# Dynamic exchange local field at long wavelength

## Problem

The conduction electrons inside a model metal interconnect line are treated as bulk jellium: an unpolarised electron gas at zero temperature on a rigid neutralising background. The density is an assumed parameter, $n=$ 1.8 × 10²³ cm⁻³, that is 180 nm⁻³. The electron mass is the free mass $m$. A density wave has the given wavenumber $q=$ 1.0 nm⁻¹. The constants enter in the combinations

- $e^2/\varepsilon_0=$ 18.095 eV nm,
- $\hbar^2/m=$ 0.076200 eV nm².

To first order in the exchange interaction, and to leading order at long wavelength, find:

1. the local field factor $G$ for a static perturbation and for one at the plasma frequency $\omega_p$;
2. the exchange kernels $f_x=-v_qG$ in both cases, and the exchange part $\mu_x$ of the high-frequency shear modulus;
3. the shift of the plasmon energy at this $q$ caused by exchange.

## Answer

With $k_F=(3\pi^2n)^{1/3}$ and $v_F=\hbar k_F/m$,

$$G_0=\frac{q^2}{4k_F^2}\quad(\omega=0,\ q\to0),\qquad G_\infty=\frac{3q^2}{20k_F^2}\quad(\omega\ne0\ \text{fixed},\ q\to0).$$

The first is the slow limit, $\omega/(qv_F)\to0$, taken at $\omega=0$. The second is the fast limit, $qv_F/\omega\to0$. The kernels differ by a shear term:

$$f_x^{\infty}-f_x^{0}=\frac{4\mu_x}{3n^2},\qquad \frac{\mu_x}{n^2}=\frac{3e^2}{40\,\varepsilon_0k_F^2}.$$

The plasmon energy shifts by $-\tfrac12\hbar\omega_pG_\infty$. For the model line:

| Quantity | Static | Fast |
|---|---|---|
| $G$ | 8.19 × 10⁻⁴ | 4.92 × 10⁻⁴ |
| $f_x$ (eV nm³) | −0.0148 | −0.00890 |

(The kernels are in the stated unit after division by 1 eV nm³.) The shear modulus part is $\mu_x=$ 144 eV nm⁻³, and the plasmon shift is −3.87 meV. These numbers belong to the model with its assumed density.

## Conventions

Fields vary as $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, and $\omega$ carries an infinitesimal positive imaginary part. The Coulomb interaction is $v_q=e^2/(\varepsilon_0q^2)$ in SI units. Let $U$ be the potential energy of an electron in the external field plus the Hartree field. The proper response is $\chi_p=\delta n/U$, and $\chi_0$ is its value for free electrons. The local field factor is defined by

$$\frac1{\chi_p}=\frac1{\chi_0}+v_qG. \tag{1}$$

Write $\chi_p=\chi_0+\chi_1$, where $\chi_1$ is of first order in exchange. Expanding (1) to this order gives

$$v_qG=-\frac{\chi_1}{\chi_0^2}. \tag{2}$$

Wavevectors are $\mathbf p$, with $\mathbf p_\pm=\mathbf p\pm\mathbf q/2$, and $\int_p$ means $\int d^3p/(2\pi)^3$. The occupation $n_p$ of each spin state is 1 for $p<k_F$ and 0 otherwise.

## Proof

### Step 1: the first-order exchange response

The time-dependent Hartree–Fock equation for the one-particle density matrix is $i\hbar\,\partial_t\rho=[h,\rho]$. Let $\rho_p$ be the perturbed matrix element between $\mathbf p_+$ and $\mathbf p_-$ for one spin, so that $\delta n=2\int_p\rho_p$. Define

$$D_p=n_{p_-}-n_{p_+},\qquad w_p=\frac{\hbar^2(p_+^2-p_-^2)}{2m}=\frac{\hbar^2\,\mathbf p\cdot\mathbf q}{m}.$$

Exchange enters twice. It changes the single-particle energies by

$$\Sigma_p=-\int_{p'}v_{p-p'}\,n_{p'},\qquad \Sigma_{p_+}-\Sigma_{p_-}=\int_{p'}v_{p-p'}D_{p'},$$

and it adds $-\int_{p'}v_{p-p'}\rho_{p'}$ to the driving field $U$. The linearised equation is therefore

$$(\hbar\omega-w_p)\rho_p=D_pU+\int_{p'}v_{p-p'}\left(D_{p'}\rho_p-D_p\rho_{p'}\right). \tag{3}$$

At zeroth order $\rho_p=D_pU/(\hbar\omega-w_p)$, hence

$$\chi_0=2\int_p\frac{D_p}{\hbar\omega-w_p}.$$

Inserting this $\rho_p$ in the exchange term of (3) gives the first-order part:

$$\chi_1=2\int_p\int_{p'}v_{p-p'}\frac{D_pD_{p'}}{\hbar\omega-w_p}\left[\frac1{\hbar\omega-w_p}-\frac1{\hbar\omega-w_{p'}}\right]. \tag{4}$$

Exchanging the names $\mathbf p$ and $\mathbf p'$ and taking half the sum turns this into

$$\chi_1=\int_p\int_{p'}v_{p-p'}D_pD_{p'}\left[\frac1{\hbar\omega-w_p}-\frac1{\hbar\omega-w_{p'}}\right]^2. \tag{5}$$

The energy correction and the field correction thus have to be kept together: their difference forms the square.

### Step 2: variables that fix $G$

Measure wavevectors in $k_F$ and energies in $E_F=\hbar^2k_F^2/(2m)$. Then $\chi_0$ equals $k_F^3/E_F$ times a function of $q/k_F$ and $\hbar\omega/E_F$. By (5), $\chi_1$ equals $e^2k_F^4/(\varepsilon_0E_F^2)$ times another such function. In (2) the factor $e^2/\varepsilon_0$ cancels against that of $v_q$, as do the remaining powers of $E_F$. Hence the first-order $G$ is a function of $q/k_F$ and $\hbar\omega/E_F$ with no further dependence on density.

### Step 3: reduction to the Fermi surface

Let $x=\hat{\mathbf p}\cdot\hat{\mathbf q}$, $x'=\hat{\mathbf p}'\cdot\hat{\mathbf q}$ and $c=\hat{\mathbf p}\cdot\hat{\mathbf p}'$. For $q\to0$,

$$D_p\to-\mathbf q\cdot\nabla_pn_p=q\,x\,\delta(p-k_F),\qquad w_p\to\hbar qv_F\,x.$$

Both wavevectors lie on the Fermi sphere, so $|\mathbf p-\mathbf p'|^2=2k_F^2(1-c)$. For any angular function $g$ for which the average exists,

$$\int_p\int_{p'}v_{p-p'}\,\delta(p-k_F)\,\delta(p'-k_F)\,g=\frac{e^2k_F^2}{8\pi^4\varepsilon_0}\left\langle\frac{g}{1-c}\right\rangle. \tag{6}$$

The prefactor is $(4\pi k_F^2)^2/(2\pi)^6$ times $e^2/(2\varepsilon_0k_F^2)$. The brackets average over all directions of $\hat{\mathbf p}$ and $\hat{\mathbf p}'$, for which $c$ is uniformly distributed between $-1$ and 1.

### Step 4: the static limit

At $\omega=0$ put $B_p=D_p/w_p$. Equation (4) becomes

$$\chi_1=2\int_p\int_{p'}v_{p-p'}B_pB_{p'}\left(\frac{w_{p'}}{w_p}-1\right),\qquad B_p\to\frac{m}{\hbar^2k_F}\,\delta(p-k_F).$$

Carry out the integral over $\mathbf p'$ first. Averaging $\hat{\mathbf p}'$ around the axis $\hat{\mathbf p}$ replaces $x'$ by $cx$. The bracket then becomes $c-1$, which cancels the Coulomb denominator $1-c$ and leaves $-1$. With (6),

$$\chi_1=-\frac{m^2e^2}{4\pi^4\varepsilon_0\hbar^4},\qquad \chi_0=-2\int_pB_p=-\frac{mk_F}{\pi^2\hbar^2}.$$

Equation (2) gives

$$v_qG_0=\frac{e^2}{4\varepsilon_0k_F^2},\qquad G_0=\frac{q^2}{4k_F^2}. \tag{7}$$

### Step 5: the fast limit

At fixed $\omega\ne0$ and small $q$, the square in (5) is $(w_p-w_{p'})^2/(\hbar\omega)^4$ to leading order. Therefore

$$\chi_1=\frac{q^2(\hbar qv_F)^2}{(\hbar\omega)^4}\,\frac{e^2k_F^2}{8\pi^4\varepsilon_0}\left\langle\frac{xx'(x-x')^2}{1-c}\right\rangle.$$

Hold $c$ fixed and average over the orientation of the pair relative to $\mathbf q$. Isotropy gives

$$\langle x^3x'\rangle_c=\langle xx'^3\rangle_c=\frac c5,\qquad \langle x^2x'^2\rangle_c=\frac{1+2c^2}{15},$$

and hence

$$\langle xx'(x-x')^2\rangle_c=\frac{2c}{5}-\frac{2(1+2c^2)}{15}=\frac{2}{15}(1-c)(2c-1).$$

The factor $1-c$ cancels again. The average of $\tfrac2{15}(2c-1)$ over $c$ is $-\tfrac2{15}$, so that

$$\chi_1=-\frac{e^2k_F^4q^4}{60\pi^4\varepsilon_0m^2\omega^4}.$$

The free response follows by expanding its denominator in $w_p/(\hbar\omega)$. With $\langle x^2\rangle=\tfrac13$ and $\langle x^4\rangle=\tfrac15$,

$$\chi_0=\frac{nq^2}{m\omega^2}\left[1+\frac35\frac{q^2v_F^2}{\omega^2}+\dots\right]. \tag{8}$$

Its leading term and $n=k_F^3/(3\pi^2)$ in (2) give

$$v_qG_\infty=\frac{3e^2}{20\varepsilon_0k_F^2},\qquad G_\infty=\frac{3q^2}{20k_F^2}. \tag{9}$$

The frequency has cancelled, so this leading term is the same at every fixed nonzero $\omega$.

The local field factor $G$, in units of $q^2/k_F^2$, is plotted from (2) and (5) for a perturbation that grows as $e^{\gamma t}$, that is $\omega=i\gamma$, with $\gamma/(qv_F)$ held fixed at each point as $q\to0$. It passes from the static value 1/4 at slow growth to the fast value 3/20 at rapid growth, and the two regimes meet around $\gamma=qv_F$.

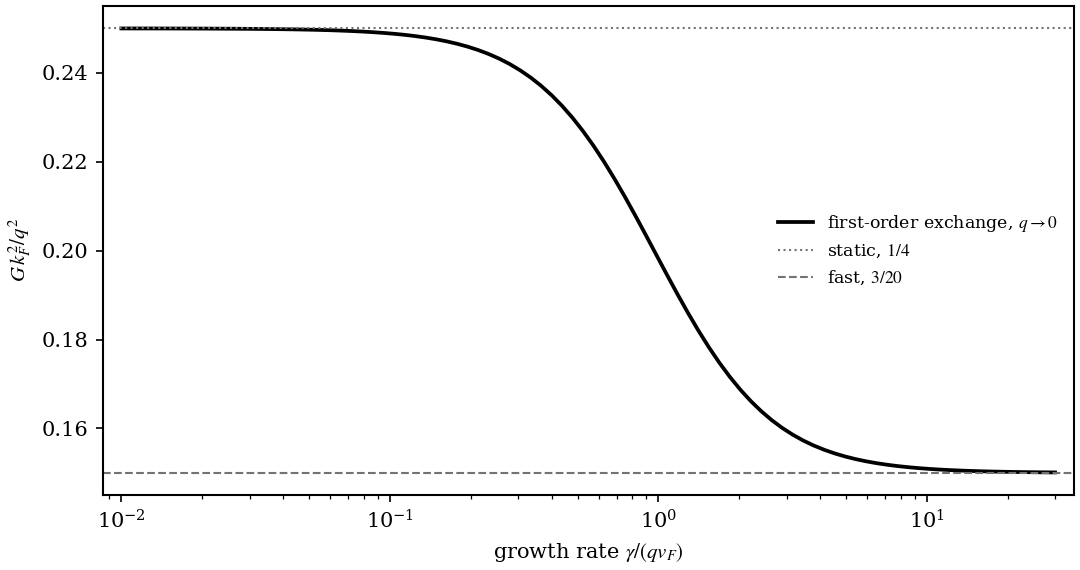

### Step 6: the difference is a shear modulus

Consider an isotropic elastic medium with longitudinal modulus $M$ and longitudinal displacement $u$. Its equation of motion and its density change are

$$-mn\omega^2u=-Mq^2u-iqnU,\qquad \delta n=-iqnu.$$

Eliminating $u$ gives

$$\frac{U}{\delta n}=\frac{m\omega^2}{nq^2}-\frac{M}{n^2}.$$

Comparison with (1) identifies the exchange part of $M$ in the fast limit: $M_x/n^2=-v_qG_\infty=f_x^\infty$. In static equilibrium the response is governed by the bulk modulus $K$, with $U/\delta n=-K/n^2$, so $K_x/n^2=-v_qG_0=f_x^0$.

A fast uniform dilation maps the filled Fermi sphere onto the filled sphere of the new density. Its bulk modulus is therefore the static $K$. Isotropic elasticity gives $M=K+\tfrac43\mu$, and thus

$$\frac{4\mu_x}{3n^2}=v_q(G_0-G_\infty)=\frac{e^2}{10\varepsilon_0k_F^2}.$$

This is the stated $\mu_x/n^2=3e^2/(40\varepsilon_0k_F^2)$.

### Step 7: both moduli from the exchange energy

The exchange energy per volume of the filled sphere is

$$\mathcal E_x=-\int_p\int_{p'}v_{p-p'}\,n_pn_{p'}=-\frac{e^2k_F^4}{16\pi^4\varepsilon_0}. \tag{10}$$

To obtain it, let $Q=|\mathbf p-\mathbf p'|=sk_F$. Two Fermi spheres displaced by $Q$ overlap in the volume $\tfrac{4\pi}{3}k_F^3(1-\tfrac34s+\tfrac1{16}s^3)$ for $s<2$, and the integral of this volume times $d^3Q/Q^2$ is $4\pi^2k_F^4$.

**Bulk part.** Since $\mathcal E_x\propto n^{4/3}$, two derivatives give

$$\frac{K_x}{n^2}=\frac{d^2\mathcal E_x}{dn^2}=-\frac{e^2}{4\varepsilon_0k_F^2},$$

in agreement with (7).

**Shear part.** Let a homogeneous, volume-preserving strain carry the occupied wavevectors from $\mathbf p$ to $\Lambda\mathbf p$. Here $\Lambda=e^{-S}$, with $S$ symmetric and traceless. The Jacobian is 1, and the differences $\mathbf Q$ in the original sphere are isotropically distributed. The energy (10) is therefore multiplied by

$$\left\langle\frac1{|\Lambda\hat{\mathbf Q}|^2}\right\rangle=1-\frac23\operatorname{tr}S^2+\frac{8}{15}\operatorname{tr}S^2+\dots=1-\frac2{15}\operatorname{tr}S^2+\dots$$

The elastic energy density of this strain is $\mu\operatorname{tr}S^2$. Hence

$$\mu_x=-\frac2{15}\mathcal E_x=\frac{e^2k_F^4}{120\pi^4\varepsilon_0}=\frac{3n^2e^2}{40\varepsilon_0k_F^2}.$$

The sum $K_x+\tfrac43\mu_x$ contains $-\tfrac14+\tfrac1{10}=-\tfrac3{20}$, which reproduces (9) by a second route.

### Step 8: the plasmon shift

A free oscillation needs no external field, so $U=v_q\delta n$ and $1/\chi_p=v_q$. Let $\omega_p^2=ne^2/(\varepsilon_0m)$. Equations (1), (8) and (9) give, to order $q^2$,

$$\omega^2=\omega_p^2+\frac35q^2v_F^2-\omega_p^2G_\infty.$$

The last term is due to exchange. To the same order it changes the energy by

$$\hbar\,\delta\omega=-\frac12\hbar\omega_pG_\infty=-\frac{3}{40}\,\hbar\omega_p\frac{q^2}{k_F^2}. \tag{11}$$

## Numerical solution

**Scales.** The Fermi wavenumber is

$$k_F=(3\pi^2n)^{1/3},$$

which equals 17.5 nm⁻¹. Thus $q/k_F=$ 0.0572. The energy that separates slow from fast driving is $\hbar qv_F=(\hbar^2/m)k_Fq=$ 1.33 eV. The plasma energy is

$$\hbar\omega_p=\sqrt{n\,\frac{e^2}{\varepsilon_0}\,\frac{\hbar^2}{m}},$$

which equals 15.8 eV. The ratio $qv_F/\omega_p=$ 0.0845 is the expansion parameter of the fast limit. The plasmon is therefore evaluated with $G_\infty$.

**Local field factors.** Equations (7) and (9) give

- static: $G_0=\tfrac14(q/k_F)^2=$ 8.19 × 10⁻⁴;
- at the plasma frequency: $G_\infty=\tfrac3{20}(q/k_F)^2=$ 4.92 × 10⁻⁴.

**Kernels.** The Coulomb interaction at this wavenumber is $v_q=(e^2/\varepsilon_0)/q^2=$ 18.1 eV nm³. Multiplication by $-G$ gives $f_x^0=$ −0.0148 eV nm³ and $f_x^\infty=$ −0.00890 eV nm³.

**Shear modulus.** The difference of the kernels is 0.00593 eV nm³. Multiplying it by $\tfrac34n^2$ gives $\mu_x=$ 144 eV nm⁻³.

**Plasmon.** Equation (11) gives $\hbar\,\delta\omega=$ −3.87 meV. Putting the static factor $G_0$ in its place would give −6.45 meV, larger in magnitude by the factor $G_0/G_\infty=\tfrac53$. The difference between the two values is the contribution of $\tfrac43\mu_x$ to the restoring force.